# Which dielectric constant to use for the layered capacitor

Hi Leilani,

You asked for one dielectric constant for the whole stack between your capacitor plates: equally thick layers with $\epsilon=2$ and $\epsilon=6$, lying parallel to the plates. Use 3, not the plain average of 4. You can get both numbers by counting lines in this sketch, where the field points along $z$, from plate to plate. $D$ is the field due to the external charges alone, and $E$ is the total field, including the material's response. Both are static and counted in the same unit, so in an empty capacitor they would have equally many lines.

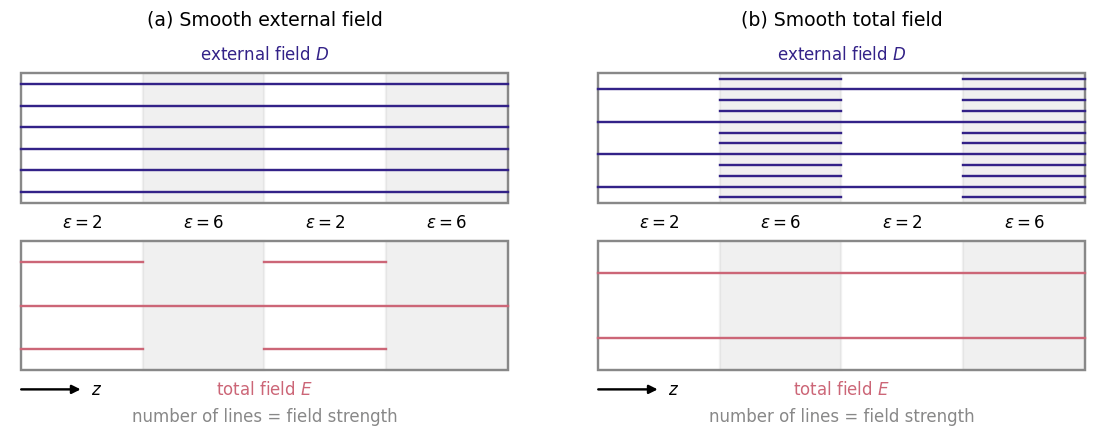

**Start with the blue lines in (a).** The charge on wide plates makes a field that knows nothing about the layers. All six lines run straight through.

**Now go down to the red lines.** In each layer, the total field is $E=D/\epsilon$. Count the red lines in a white layer and in a grey one, and you'll find that the two counts divide six by the right $\epsilon$. Notice also where red lines stop: at each boundary from white to grey. Field lines end on negative charge, so negative charge must sit there. It comes from the material itself, because the grey layer polarizes more strongly than the white one. Where the lines start again, the boundary carries positive charge.

**Turn the counts into your number.** A voltmeter across the plates doesn't see single layers. It adds up $E$ along $z$, so what matters is the average field. The layers are equally thick, so take the mean of your two red counts: it is 2. The stack therefore acts like a uniform material with

$$\epsilon_M=\frac{D}{\text{average }E}=\frac{6}{2}=3.$$

**Panel (b) shows what the value 4 would require.** Here the red lines are smooth, with the same average as in (a), so the voltage is the same too. The price is in the blue lines above: count them in a white and a grey layer, and the mean is 8. The ratio is $8/2=4$, exactly the plain average of 2 and 6.

But look at where the extra blue lines begin and end. They do so at the layer boundaries, so external charge would have to be placed on every boundary inside the stack, just enough to cancel the charge of the material. Your plates can't do that, so your capacitor is case (a). With 4 you would overestimate its capacitance by a third.

**One more thing before you order a better grey material.** Go back to the lower half of (a) and imagine $\epsilon$ in the grey layers growing without limit. All red lines inside the grey disappear, while the white layers keep theirs. The average field drops from 2 to 1.5, and

$$\epsilon_M=\frac{6}{1.5}=4.$$

So even a perfect grey layer would only bring the stack up to 4. Most of the voltage already drops across the white layers, as your red counts show, and they set the limit. If you need more capacitance at the same total thickness, make the white layers thinner or raise their $\epsilon$.

The plain average does have its place. If you turned the stack by 90°, so that every layer reached from one plate to the other, all layers would feel the same $E$ and 4 would be correct. For the stack as you described it, put in 3.

Best,
Tomasz